# How steep is the composition gradient midway between two co-evaporation sources?

I want to co-evaporate iron and cobalt from two small sources standing 150 mm apart, with their emitting surfaces horizontal. The substrate is parallel to them, 500 mm higher, and does not rotate. I can set the composition at the centre by adjusting the two rates, but the film should become richer in iron toward the iron source.

How do I get the slope of the composition at the centre from the cosine law? Does it depend on the individual rates? And how much will the composition change across a wafer of diameter 100 mm if I aim for 70 atomic percent iron in the middle?

---

## Answer

For two small cosine sources a distance $s$ apart and a distance $h$ below the substrate, the slope above the point midway between them has the magnitude

$$\left|\frac{dc}{dx}\right|=\frac{4\,c_0(1-c_0)\,s}{h^2+s^2/4},$$

where $c_0$ is the atomic fraction of either component at that point. The derivation finds the deposition rate from one source, forms the ratio of the two rates, and differentiates the logarithm of that ratio.

### Premises and conventions

Put the sources in the plane $z=0$, with source A at $x=-s/2$ and source B at $x=+s/2$, both at $y=0$. The substrate is the plane $z=h$, and a point on it is labelled $(x,y)$. The *midpoint* is the substrate point $x=y=0$. The index $i$ stands for A or B.

The results hold under five premises.

1. **Small sources.** Each source is treated as a point with a horizontal emitting face, so its normal is vertical. It emits one species, at a constant total rate of $Q_i$ atoms per unit time.
2. **Cosine emission.** The number of atoms emitted per unit time and unit solid angle is proportional to $\cos\theta$, where $\theta$ is the angle from the source normal. Nothing is emitted downward.
3. **Straight flight.** Atoms travel from source to substrate without collisions and without obstruction. The two vapour streams are therefore independent.
4. **Local condensation.** A fraction $\eta_i$ of the arriving atoms of species $i$ sticks. This fraction does not depend on position, angle of incidence or film composition. Atoms that stick neither leave again nor move along the substrate.
5. **Fixed substrate.** The substrate is flat, parallel to the source plane and at rest.

Throughout, $c(x,y)$ is the **atomic** fraction of A in the film, so that of B is $1-c$. Its value at the midpoint is $c_0$, with $0<c_0<1$.

### Step 1: Normalise the cosine law

By premise 2, a source sends $K\cos\theta\,d\Omega$ atoms per unit time into the solid angle $d\Omega$, with some constant $K$. The sum over the upper hemisphere must equal the total rate $Q$. Integrating over the azimuth gives $d\Omega=2\pi\sin\theta\,d\theta$, so

$$Q=2\pi K\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi K .$$

Hence $K=Q/\pi$, and the rate of emission into $d\Omega$ is

$$dQ=\frac{Q}{\pi}\cos\theta\,d\Omega . \tag{1}$$

### Step 2: Find the deposition rate from one source

Take a substrate element of area $dA$ at a distance $r$ from the source, and let $\varphi$ be the angle between its normal and the line to the source. Its area projected perpendicular to that line is $\cos\varphi\,dA$, so it subtends the solid angle

$$d\Omega=\frac{\cos\varphi\,dA}{r^2}.$$

By premise 3, every atom emitted into this solid angle reaches the element. The source normal and the substrate normal are both vertical, so the two angles are equal:

$$\cos\theta=\cos\varphi=\frac{h}{r}.$$

Insert these relations into (1), divide by $dA$ and multiply by the sticking fraction. The number of atoms of species $i$ deposited per unit area and time is

$$J_i=\frac{\eta_iQ_i}{\pi}\,\frac{\cos\theta\cos\varphi}{r_i^2}=\frac{\eta_iQ_i\,h^2}{\pi\,r_i^4}. \tag{2}$$

Equation (2) conserves atoms. With $\rho$ the distance along the substrate from the point directly above the source, $r^2=h^2+\rho^2$, and the integral over the whole plane is

$$\int_0^\infty J_i\,2\pi\rho\,d\rho=\eta_iQ_i\,h^2\left[-\frac{1}{h^2+\rho^2}\right]_0^\infty=\eta_iQ_i .$$

### Step 3: Form the composition

After a time $t$, a unit area of film holds $J_At$ atoms of A and $J_Bt$ atoms of B, because the rates are constant and the atoms stay where they land. The time cancels from the atomic fraction:

$$c=\frac{J_A}{J_A+J_B},\qquad \frac{c}{1-c}=\frac{J_A}{J_B}.$$

With (2), the common factor $h^2/\pi$ cancels as well:

$$\frac{c}{1-c}=\frac{\eta_AQ_A}{\eta_BQ_B}\left(\frac{r_B^2}{r_A^2}\right)^{2}. \tag{3}$$

The squared distances from the sources to the point $(x,y)$ are

$$r_A^2=h^2+\left(x+\tfrac{s}{2}\right)^2+y^2=R^2+x^2+y^2+sx,$$

$$r_B^2=h^2+\left(x-\tfrac{s}{2}\right)^2+y^2=R^2+x^2+y^2-sx,$$

where

$$R^2=h^2+\frac{s^2}{4}.$$

Thus $R$ is the distance from either source to the midpoint. There $r_A=r_B=R$, and (3) reduces to

$$\frac{c_0}{1-c_0}=\frac{\eta_AQ_A}{\eta_BQ_B}. \tag{4}$$

Use (4) to eliminate the rates and sticking fractions from (3), and take the logarithm:

$$\ln\frac{c}{1-c}=\ln\frac{c_0}{1-c_0}+u(x,y),\qquad u=2\ln\frac{r_B^2}{r_A^2}. \tag{5}$$

The first term on the right is set by the rates and does not depend on position. The second is set by the geometry and does not depend on the rates.

### Step 4: Differentiate

By the chain rule, the derivative of the left side of (5) is

$$\frac{\partial}{\partial x}\bigl[\ln c-\ln(1-c)\bigr]=\left(\frac1c+\frac1{1-c}\right)\frac{\partial c}{\partial x}=\frac{1}{c(1-c)}\frac{\partial c}{\partial x}.$$

On the right side, $\partial r_A^2/\partial x=2x+s$ and $\partial r_B^2/\partial x=2x-s$. Equating the two sides gives, at any point of the substrate,

$$\frac{\partial c}{\partial x}=c(1-c)\frac{\partial u}{\partial x}=2c(1-c)\left[\frac{2x-s}{r_B^2}-\frac{2x+s}{r_A^2}\right]. \tag{6}$$

At the midpoint both denominators equal $R^2$, and the bracket is $-2s/R^2$. Therefore

$$\boxed{\;\left.\frac{dc}{dx}\right|_{0}=-\,c_0(1-c_0)\,g,\qquad g=\frac{4s}{h^2+s^2/4}\;} \tag{7}$$

The minus sign says that the fraction of A falls in the direction from source A toward source B. The fraction of B has the opposite slope. Since $c_0(1-c_0)$ is unchanged when $c_0$ is replaced by $1-c_0$, the formula for the magnitude holds for either component.

The same differentiation with respect to $y$ gives

$$\frac{\partial c}{\partial y}=4y\,c(1-c)\left[\frac1{r_B^2}-\frac1{r_A^2}\right],$$

which vanishes at $y=0$. The gradient at the midpoint is therefore parallel to the line joining the sources, and (7) gives its full magnitude.

### What the result implies

**The factor 4.** It is the power of $1/r$ in (2): two powers come from the inverse square of the distance, one from the emission cosine and one from the incidence cosine. If premise 2 is replaced by a $\cos^n\theta$ law with the same $n$ for both sources, then $J_i\propto r_i^{-(n+3)}$. The prefactor 2 in $u$ becomes $(n+3)/2$, and the 4 in (7) becomes $n+3$.

**The rates.** They enter (7) through $c_0$, which by (4) depends on their ratio. Doubling both rates leaves the composition and its slope unchanged. Because

$$c_0(1-c_0)=\tfrac14-\left(c_0-\tfrac12\right)^2,$$

the slope in a given geometry is steepest for $c_0=1/2$, where its magnitude is $s/R^2$.

**The geometry.** Let $\theta_0$ be the angle between the vertical and the line from either source to the midpoint. Then $\sin\theta_0=s/(2R)$ and $\cos\theta_0=h/R$, so

$$g=\frac{8\sin\theta_0\cos\theta_0}{h}=\frac{4\sin2\theta_0}{h}.$$

At fixed height, $g$ grows with the separation up to $s=2h$, where $\theta_0=\pi/4$ and $g=4/h$, and falls beyond it. Together with $c_0(1-c_0)\le 1/4$, this shows that the central slope cannot exceed $1/h$ for any separation or rate ratio. At fixed separation, (7) shows that raising the substrate reduces the slope.

**The amount deposited.** From (2), the logarithmic slopes of the two deposition rates at the midpoint are $-g/2$ for A and $+g/2$ for B. Weighting them by their shares $c_0$ and $1-c_0$ of the total gives

$$\left.\frac{d}{dx}\ln(J_A+J_B)\right|_0=\left(\tfrac12-c_0\right)g. \tag{8}$$

For $c_0=1/2$, the number of atoms per unit area is thus uniform to first order in $x$, while the composition slope takes its largest value.

### From the central slope to a whole wafer

The identity $\ln[(1-w)/(1+w)]=-2\operatorname{artanh}w$ turns the geometric term of (5) into

$$u=-4\operatorname{artanh}w,\qquad w=\frac{sx}{R^2+x^2+y^2}.$$

Here $|w|<1$, because $r_A^2$ and $r_B^2$ are both positive. Solving (5) for $c$ gives the full profile:

$$c(x,y)=\frac{c_0\,e^{u}}{1-c_0+c_0\,e^{u}}. \tag{9}$$

To expand it along $y=0$, differentiate $c'=c(1-c)u'$ once more, with primes denoting derivatives with respect to $x$:

$$c''=c(1-c)\left[(1-2c)\,u'^2+u''\right].$$

The function $u$ is odd in $x$, so $u''(0)=0$, and $u'(0)=-g$. Hence

$$c(x,0)=c_0-c_0(1-c_0)\,gx+\tfrac12c_0(1-c_0)(1-2c_0)\,g^2x^2+O(x^3). \tag{10}$$

Now take a circular wafer of radius $a<R$, centred on the midpoint. At fixed $x$, $|w|$ is largest at $y=0$. Along that line,

$$\frac{\partial w}{\partial x}=\frac{s\,(R^2-x^2)}{(R^2+x^2)^2}$$

is positive for $|x|<R$. Since $c$ decreases as $w$ increases, the highest and lowest compositions on the wafer lie at $(-a,0)$ and $(a,0)$. At these points $u=+U$ and $u=-U$ respectively, with

$$U=4\operatorname{artanh}\frac{sa}{R^2+a^2}.$$

Subtracting the two values of (9) over a common denominator gives the spread:

$$\Delta c=c(-a,0)-c(a,0)=\frac{2c_0(1-c_0)\sinh U}{1+2c_0(1-c_0)(\cosh U-1)}. \tag{11}$$

The quadratic term of (10) is the same at both edges and cancels from this difference, so

$$\Delta c=2a\,c_0(1-c_0)\,g+O(a^3). \tag{12}$$

The leading term is the wafer diameter times the magnitude of the central slope.

### Numerical illustration: iron and cobalt

Let A be iron and B cobalt, with $s$ = 150 mm, $h$ = 500 mm and an iron fraction $c_0$ = 0.7 at the centre of a wafer of diameter 100 mm. Both sources are modelled by premises 1 to 5, with an assumed sticking fraction of 1 for both metals, so the numbers are those of this model.

By (4), the iron source must emit 2.33 times as many atoms per second as the cobalt source. With atomic masses of 55.845 amu for iron and 58.933 amu for cobalt, the ratio of the evaporated masses is 2.21.

The distance from either source to the midpoint is $R$ = 505.6 mm, which gives $g$ = 2.35 m⁻¹. With $c_0(1-c_0)$ = 0.21, equation (7) gives

$|dc/dx|$ = 0.493 m⁻¹, or **0.493 atomic percentage points per centimetre**,

with the iron fraction falling toward the cobalt source. By (8), the number of atoms deposited per unit area falls in the same direction, by 0.469 % per centimetre at the centre.

The table gives the iron content along $y=0$ in atomic percent. Negative $x$ is the iron side.

| $x$ (mm) | Linear, from (7) | Quadratic, from (10) | Full profile (9) |
|---:|---:|---:|---:|
| -50 | 72.46 | 72.41 | 72.38 |
| -25 | 71.23 | 71.22 | 71.21 |
| 0 | 70.00 | 70.00 | 70.00 |
| 25 | 68.77 | 68.75 | 68.76 |
| 50 | 67.54 | 67.48 | 67.50 |

At these positions the linear formula departs from the full profile by at most 0.081 percentage points. The central slope times the diameter, equation (12), estimates the spread as 4.93 percentage points, which is 1.0 % above the value from (11). That value is **4.88 percentage points**: the film runs from 72.4 atomic percent iron at the edge nearest the iron source to 67.5 atomic percent at the edge nearest the cobalt source.

The position $x$ runs well beyond the wafer in the plot, which shows the iron content along $y=0$ for $s$ = 150 mm, $h$ = 500 mm and $c_0$ = 0.7. Between the wafer edges at $x$ = ±50 mm, the linear and quadratic approximations can hardly be told from the full profile (9). Farther out the full profile flattens on both sides, so both approximations overestimate the change in composition.

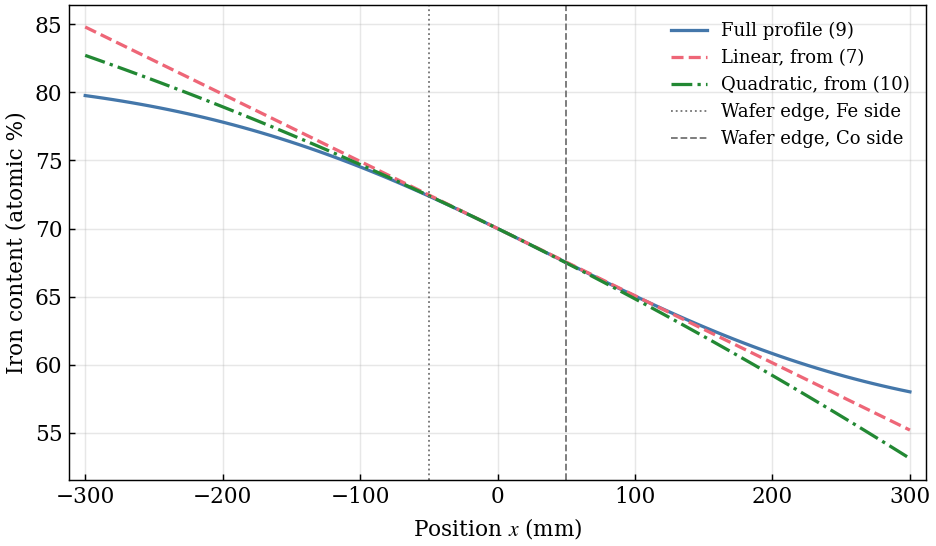

